# Doping a luminescent temperature indicator

An n-type GaN layer is to signal warming from 280 to 300 K by the dimming of its acceptor band. Light appears when an electron reaches a hole bound to an acceptor. A warm hole may first escape to the valence band and be lost at another defect.

The figure shows a rate model with rough parameters for a zinc-like acceptor. Excitation and defect densities are fixed, and the unquenched intensity $I_{low}$ is practically the same at every electron density $n$.

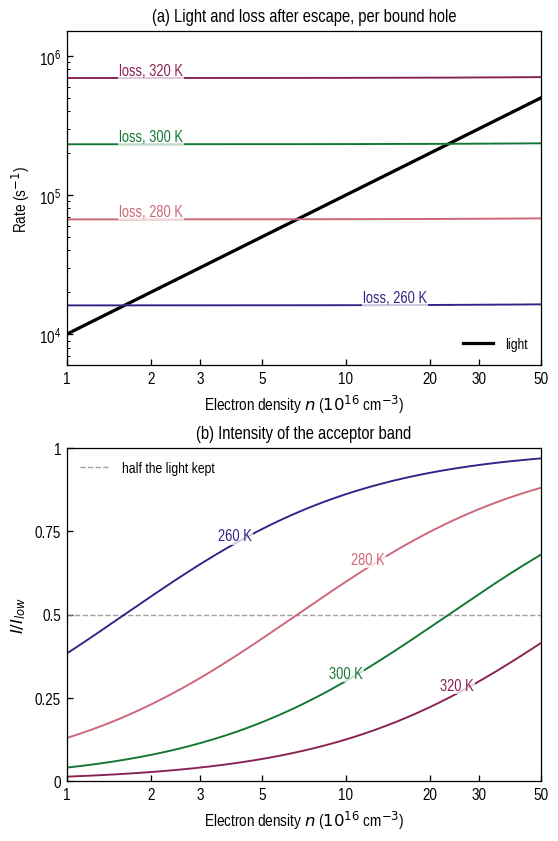

## Exercise

The detector responds to the absolute drop in intensity, $D=[I(280\,\mathrm{K})-I(300\,\mathrm{K})]/I_{low}$.

1. Use panel (a) to choose the $n$ that maximises $D$.
2. Growth may overshoot to $n=2\times10^{17}$ cm⁻³. If the detector needs $D\ge0.25$, would you accept that layer?

## Solution

**1.** The light rate is proportional to $n$, while each loss line is almost flat. If the two cross at density $n_T$, their ratio is loss/light $=n_T/n$, so

$$\frac{I}{I_{low}}=\frac{1}{1+\text{loss}/\text{light}}=\frac{n}{n+n_T}.$$

With crossings $n_1$ (280 K) and $n_2$ (300 K), setting $dD/dn=0$ gives

$$\frac{n_1}{(n+n_1)^2}=\frac{n_2}{(n+n_2)^2}\quad\Rightarrow\quad n=\sqrt{n_1n_2}.$$

On the logarithmic axis, this is the midpoint between the crossings. In units of $10^{16}$ cm⁻³ they lie near 6.7 and 23, so $n\approx\sqrt{6.7\times23}\approx12$. **Choose about $1.2\times10^{17}$ cm⁻³.** In panel (b), the salmon and green curves there lie equally far above and below the dashed line.

**2.** At 20 on the axis of panel (b), the two curves read about 0.75 and 0.46, so $D\approx0.29$. **Accept the layer**, provided the extra doping has not also changed the density of competing defects, which would move the loss lines.